Student: The claim is that a microchannel heat sink with tall fins transfers heat best when its walls are as thick as its channels are wide. The solid and the liquid have different conductivities, so I would expect both to appear in the best ratio of the widths. Why should that ratio be one?

Lecturer: The conductivities set the size of the greatest heat transfer coefficient and cancel from the ratio at which it occurs. To derive both statements, take a flat base carrying many parallel walls, the fins, each of thickness t and height H, separated by channels of width w. The pattern repeats with the pitch p = w + t. Let x run along the flow, y across a channel from its midplane, and z upward from the base. The solid has thermal conductivity k_s and the liquid k_f. We work in one cross-section, count heat flows per unit length along x, and take them as positive from the base toward the coolant.

Student: Best by what measure? A coefficient per unit of fin surface and a coefficient per unit of base are different things.

Lecturer: Per unit of base, counting the area under the fins together with the area under the channels. Let the fin roots be at temperature T_b and the coolant at T_f, and let q_b be the heat flow per unit base area. The base-area heat transfer coefficient is

h_b = q_b/(T_b − T_f).   (1)

At a given q_b, the greatest h_b gives the smallest temperature difference between the roots and the coolant. We shall vary t while holding w and the two materials fixed, under six premises.

Premise 1. The state is steady, the conductivities are constant, and the fins contain no heat sources.

Premise 2. Each fin has one temperature T(z) across its thickness, conducts heat along z alone, and is at T_b at its root.

Premise 3. Each fin face gives the liquid the heat flux h(T − T_f), where

h = Nu k_f/(2w)   (2)

and the Nusselt number Nu is a constant, independent of w, t, H and z.

Premise 4. The bulk temperature T_f of the coolant, its flow-weighted mean across the channel width, is the same at every height in the cross-section considered.

Premise 5. Heat enters the liquid through the fin faces. The fin tips and the channel floors are insulated.

Premise 6. The fins are much taller than the length over which their temperature excess decays, and we take the limit in which the ratio of the two lengths is infinite.

Student: I object to Premise 3 already. Where does the length 2w come from, and why does the speed of the liquid not appear?

Lecturer: The length is a convention. The hydraulic diameter is four times the flow area divided by the perimeter, here 4wH/(2w + 2H), and it tends to 2w for H ≫ w.

For the speed, solve the case of fully developed laminar flow between two parallel plates, each supplying the same uniform heat flux q, with constant liquid properties and no viscous heating. Put s = 2y/w, so that the plates are at s = ±1. With mean speed U, the Poiseuille velocity profile is

u = (3/2)U(1 − s²).

Let T_l be the local temperature of the liquid and C its heat capacity per unit volume. Fully developed here means that the temperature profile keeps its shape, so all points warm at the same rate along x. The heat from the two plates is carried away by the flow, which fixes that rate:

C U w ∂T_l/∂x = 2q.   (3)

Because this gradient is constant, conduction along x deposits no heat, and the energy equation is C u ∂T_l/∂x = k_f ∂²T_l/∂y². Insert the velocity profile and (3), and use ∂²/∂y² = (4/w²)∂²/∂s². The product CU cancels, leaving

∂²T_l/∂s² = (3qw/(4k_f))(1 − s²).

Integrate twice, with zero slope on the midplane and with T_l equal to the wall temperature T at s = ±1:

T − T_l = (qw/(16k_f))(5 − 6s² + s⁴).   (4)

The bulk temperature weights this profile with u/U. The integral needed, from s = 0 to 1, is

∫ (3/2)(1 − s²)(5 − 6s² + s⁴) ds = (3/2)(5 − 11/3 + 7/5 − 1/7) = 136/35.

Hence T − T_f = (17/70)qw/k_f, and

h = q/(T − T_f) = (70/17)k_f/w,   Nu = 2wh/k_f = 140/17.   (5)

A faster flow warms more slowly along the channel, by (3), but the temperature difference across the channel is unchanged.

Student: You used a uniform flux, while the flux from a fin will vary with height.

Lecturer: That is why (2) stands as a premise: we apply one value of Nu at every height. The plate calculation supplies the form of (2) and a value for the numerical illustration. The argument from here on holds for any constant Nu.

Write θ(z) = T(z) − T_f for the temperature excess of a fin, and θ_b = T_b − T_f for its value at the root. By Premise 4, dθ/dz = dT/dz, so Fourier's law gives the heat conducted upward through the fin as

Φ(z) = −k_s t dθ/dz.

A slice of height dz has two faces in contact with the liquid and loses 2hθ dz through them. In the steady state this loss equals Φ(z) − Φ(z + dz). Therefore dΦ/dz = −2hθ, or

d²θ/dz² = θ/λ²,   (6)

where, with (2) for the second form,

λ = √(k_s t/(2h)) = √(k_s w t/(Nu k_f)).   (7)

This λ is the decay length of Premise 6.

Student: Each channel is shared by two fins. Are you counting it twice with that factor of two?

Lecturer: One pitch contains one fin and one channel. The fin has two faces and the channel has two walls, so both ways of counting give two heated surfaces per pitch.

Now solve (6). Its general solution is a combination of cosh((H − z)/λ) and sinh((H − z)/λ). The insulated tip requires dθ/dz = 0 at z = H, which removes the second function, and θ(0) = θ_b fixes the amplitude of the first:

θ(z) = θ_b cosh((H − z)/λ)/cosh(H/λ).   (8)

The heat entering at the root follows by differentiation. Since (7) gives k_s t/λ = 2hλ, it can be written in two ways:

Φ(0) = (k_s t/λ) θ_b tanh(H/λ) = 2hλ θ_b tanh(H/λ).   (9)

Integrating the surface loss 2hθ from z = 0 to H gives the second form directly, so the heat that enters the root equals the heat that leaves the faces.

Student: According to (9), an infinitely tall fin carries a finite amount of heat, although it has an infinite surface.

Lecturer: Its upper part is at the temperature of the coolant. As H/λ grows at fixed z, (8) tends to θ_b exp(−z/λ), and the integral of exp(−z/λ) over all positive z is λ. A tall fin therefore passes the same heat as a fin of height λ held at the root temperature throughout.

There is one fin per pitch and, by Premise 5, no other route into the liquid. Thus q_b = Φ(0)/p, and (1) becomes

h_b = (2hλ/p) tanh(H/λ).   (10)

Use (2) and (7) in the numerator:

2hλ = √(2h k_s t) = √(Nu k_f k_s) √(t/w).

Define the width ratio r = t/w and the quantity K = √(Nu k_f k_s), which has the unit of a thermal conductivity. The pitch is w(1 + r), so

h_b = (K/w) [√r/(1 + r)] tanh(H/λ).   (11)

Under Premise 6 the hyperbolic tangent is one, and

h_b = (K/w) √r/(1 + r).   (12)

The materials and the Nusselt number are all in the prefactor, and the wall thickness is in a factor that contains none of them.

Student: Then I differentiate. The derivative of √r/(1 + r) is (1 − r)/(2√r (1 + r)²), which vanishes at r = 1. But a vanishing derivative does not by itself give the greatest value.

Lecturer: Your derivative is positive for r < 1 and negative for r > 1, which settles it. Completing a square shows the same thing:

√r/(1 + r) = 1/2 − (1 − √r)²/(2(1 + r)).   (13)

The subtracted term is zero at r = 1 and positive at every other positive r. So, under Premises 1 to 6 and at fixed channel width, the base-area coefficient is greatest at

t = w,   where   h_b = h_max = √(Nu k_f k_s)/(2w).   (14)

Student: I follow the algebra, but I still do not see what is being balanced at t = w.

Lecturer: Compare fractional changes. The heat carried by one tall fin is proportional to √t, so a small fractional increase in t raises it by half that fraction. The number of fins per unit width is 1/(w + t), and the same increase lowers it by t/(w + t) times that fraction. Together,

d ln h_b/d ln t = 1/2 − t/(w + t).

Thickening the walls pays until they cover half of the base. A better conductor multiplies the heat carried by every tall fin by the same factor, whatever its thickness, so it cannot move the balance.

The ratio of the conductivities does appear in the decay length. At t = w, equation (7) gives the value λ₀, and (10) in the tall limit gives the gain over a flat surface with the same h:

λ₀ = w √(k_s/(Nu k_f)),   h_max/h = λ₀/w.   (15)

Student: Suppose the walls come out too thick by a factor of two. How much is lost?

Lecturer: Divide (12) by (14):

h_b/h_max = 2√r/(1 + r).   (16)

This is unchanged when r is replaced by 1/r. Walls that are too thick or too thin by a factor of two retain 2√2/3 of the maximum, which is 94.3 percent. With a factor of four either way they retain 4/5.

Student: You held w fixed. If I hold the pitch fixed instead and move the boundary between wall and channel, do I still get equal widths?

Lecturer: No. Written with the pitch, (12) is h_b = (K/p)√(t/w). At fixed p this increases steadily as the wall thickens and the channel narrows, and it has no stationary point. At fixed t, the form h_b = K√t/(√w (w + t)) increases steadily as w decreases. The fixed channel width is therefore part of the statement (14), and w has to be set by a separate condition.

The flow can supply one. For a liquid of viscosity μ, the pressure gradient along the channel is μ ∂²u/∂y², which for our Poiseuille profile has the magnitude 12μU/w². A prescribed mean speed and an upper limit on the pressure gradient thus put a lower limit on w. Since h_max is proportional to 1/w, the best design under those two conditions takes the smallest permitted w and then sets t = w.

Student: Now Premise 6 bothers me. By (7) the decay length grows as √t. A fin of given height cannot be tall for every thickness, yet you searched over all thicknesses.

Lecturer: Then keep the height finite and return to (11). Put η = H/λ₀, which does not depend on t, and b = H/λ. Since λ = λ₀√r, we have b = η/√r and

h_b/h_max = [2√r/(1 + r)] tanh b.   (17)

Take the logarithm and differentiate. The derivative of ln tanh b with respect to b is 2/sinh 2b, and r db/dr = −b/2. This gives

d ln h_b/d ln r = (1/2)[(1 − r)/(1 + r) − 2b/sinh 2b],

so a stationary point satisfies

(1 − r)/(1 + r) = 2b/sinh 2b.   (18)

The left side decreases steadily with r, from one at r = 0 through zero at r = 1. The right side increases steadily with r, because b falls as r rises and sinh(2b)/(2b) is a power series in b with positive coefficients. The right side tends to zero as r → 0 and is positive at r = 1. Hence (18) has a single root r*, which lies between zero and one. The derivative is positive below it and negative above it, so it is the maximum over all thicknesses.

Student: So at any finite height the best wall is thinner than the channel, and equal widths are not the optimum.

Lecturer: Correct, and we can bound the difference. At the root, b > η and 1 + r* < 2, so (18) gives a bound on the shift. For the coefficient, both factors in (17) are at most one, so no thickness gives more than h_max, while t = w gives h_max tanh η. Writing h* for the greatest coefficient at the given height,

0 < 1 − r* < 4η/sinh 2η,   h_max tanh η ≤ h* < h_max.   (19)

Choosing equal widths therefore loses less than the fraction 1 − tanh η of the best value. Both 4η/sinh 2η and 1 − tanh η tend to zero as η grows. This gives Premise 6 a definite meaning: the height has to be large compared with λ₀, the decay length at equal widths, and (14) is the limit of the true optimum of (11).

Student: Premise 5 throws away the channel floor. It is wetted, and it is as hot as the roots. That should favour more floor and thinner walls.

Lecturer: It does. Change that one premise: let the floor be at T_b and give it the same coefficient h as the faces, with the fins tall again. The floor adds hwθ_b to the heat per pitch, and (12) becomes

h_b = (K/w)(√r + ε)/(1 + r),   ε = hw/K = (1/2)√(Nu k_f/k_s).   (20)

By (15), ε = w/(2λ₀), the width of the floor divided by the effective height of the two faces. The derivative of (20) with respect to r has the sign of 1 − r − 2ε√r, which decreases steadily from one and passes through zero once. Solving this quadratic in √r locates the maximum. At that point 1 + r = 2√r(√r + ε), so the coefficient is h_max/√r. The results are

√r = √(1 + ε²) − ε,   h_b = h_max [√(1 + ε²) + ε].   (21)

Student: So the conductivities do enter the best ratio after all.

Lecturer: With a heated floor they enter through ε, and (21) returns to (14) as ε → 0, that is, for k_s ≫ Nu k_f. At equal widths, (20) gives h_max(1 + ε). The floor thus raises the coefficient by the fraction ε. Readjusting the wall thickness adds a further h_max[√(1 + ε²) − 1], which is less than h_max ε²/2, because 1 + ε² is less than the square of 1 + ε²/2.

Student: That leaves Premise 4. The liquid near the roots receives more heat than the liquid near the tips, so it warms faster on its way downstream. Does one coolant temperature at all heights follow from Premise 3?

Lecturer: It does not. Premise 4 is a further assumption, which we used in deriving (14). To see what depends on it, replace it by a different condition, with the floors insulated again. Let the liquid move in layers that have the same mean speed U at every height and exchange heat through the fins alone, and let all temperatures rise at one common rate along x. Equation (3), applied to each layer, then makes the face flux q the same at every height.

The balance on a slice of fin is now k_s t d²T/dz² = 2q. With T(0) = T_b and an insulated tip, its solution is

T_b − T(z) = (2q/(k_s t))(Hz − z²/2).

The mean of this drop over the height is 2qH²/(3k_s t). Each layer of liquid is colder than the wall beside it by q/h. The layers carry equal flows, so the T_f to be used in (1) is their plain average, and

T_b − T_f = 2qH²/(3k_s t) + q/h.

Divide by q_b = 2qH/p and use k_s t = 2hλ²:

1/h_b = (p/(2hλ)) [H/(3λ) + λ/H].   (22)

The two terms in the bracket have the product 1/3, so their sum is least when they are equal. That happens at H = √3 λ, where the sum is 2/√3. With the height so chosen for each thickness,

h_b = (√3/2)(2hλ/p).

This is (12) multiplied by √3/2. Under the changed condition the best design still has t = w, but it has the finite height √3 λ₀ and the coefficient (√3/2)h_max. The prefactor in (14), and the approach to a constant as the fins grow taller, therefore rest on Premise 4.

Student: Then show me the sizes for copper fins and water, under the original premises first.

Lecturer: Take a model of that pair with assumed round conductivities, k_s = 400 W/(m K) for the copper and k_f = 0.6 W/(m K) for the water. Assume also the plate value from (5), Nu = 140/17 = 8.24. The results belong to this model. Let the channels be 50 µm wide and the fins 1500 µm tall, and let the base deliver q_b = 500 W/cm².

Equation (2) gives the coefficient on the fin faces, h = 4.94 W/(cm² K). The combined conductivity is K = 44.5 W/(m K). By (14), the best wall for tall fins is 50 µm thick, and

h_max = 44.5 W/(cm² K).

From (15), the decay length is λ₀ = 450 µm, and h_max is 9.00 times h. By (1), the roots stand 11.2 K above the coolant. As a check, each pitch of 100 µm must pass q_b p = 500 W per metre of channel length, and the tall-fin form of (9) gives 2hλ₀θ_b = 500 W/m.

For other wall thicknesses, (7) gives the decay length, (12) the tall-fin coefficient and (11) the coefficient at the stated height. Both coefficients are in W/(cm² K).

t (µm) | λ (µm) | h_b, tall limit | h_b, stated height
12.5 | 225 | 35.6 | 35.6
25 | 318 | 41.9 | 41.9
50 | 450 | 44.5 | 44.3
100 | 636 | 41.9 | 41.2
200 | 900 | 35.6 | 33.1

The tall-limit column is symmetric about equal widths, as (16) requires. The finite height costs the thick walls more than the thin ones, because their decay length is greater.

Compare the tall limit (12) with the finite-height result (11), plotted against r = t/w on a logarithmic axis for the same copper and water, with w = 50 µm and fins 1500 µm or 500 µm tall. The tall-limit curve is symmetric about its peak of 44.5 W/(cm² K) at equal widths, and the 1500 µm fins follow it closely until the walls become thicker than the channels. The shorter fins fall away from it sooner and reach a lower maximum, at a wall distinctly thinner than the channel.

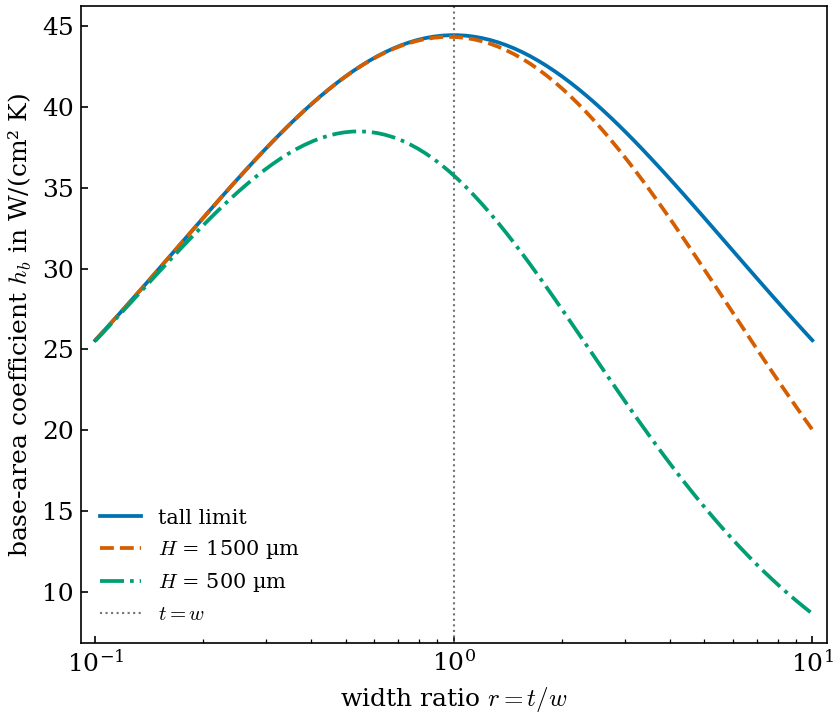

Student: The height is just η = 3.33 times λ₀. Is that tall enough, and what do my other two objections amount to?

Lecturer: At equal widths the finite height lowers the coefficient by the fraction 1 − tanh η, or 0.25 percent. Solving (18) gives r* = 0.969, a wall of 48.5 µm. The shift 1 − r* = 0.0305 lies within the bound 0.0339 from (19), and moving to that thickness gains 0.013 percent over equal widths.

With the condition behind (22) in place of Premise 4, the same sink with equal widths has h_b = 31.5 W/(cm² K). Its best height would then be 779 µm, giving 38.5 W/(cm² K).

With Premise 4 restored, tall fins and a heated floor, ε = 0.0556, and equal widths give 46.9 W/(cm² K). By (21) the best wall is then 44.7 µm thick, and it improves on the 50 µm wall by 0.15 percent.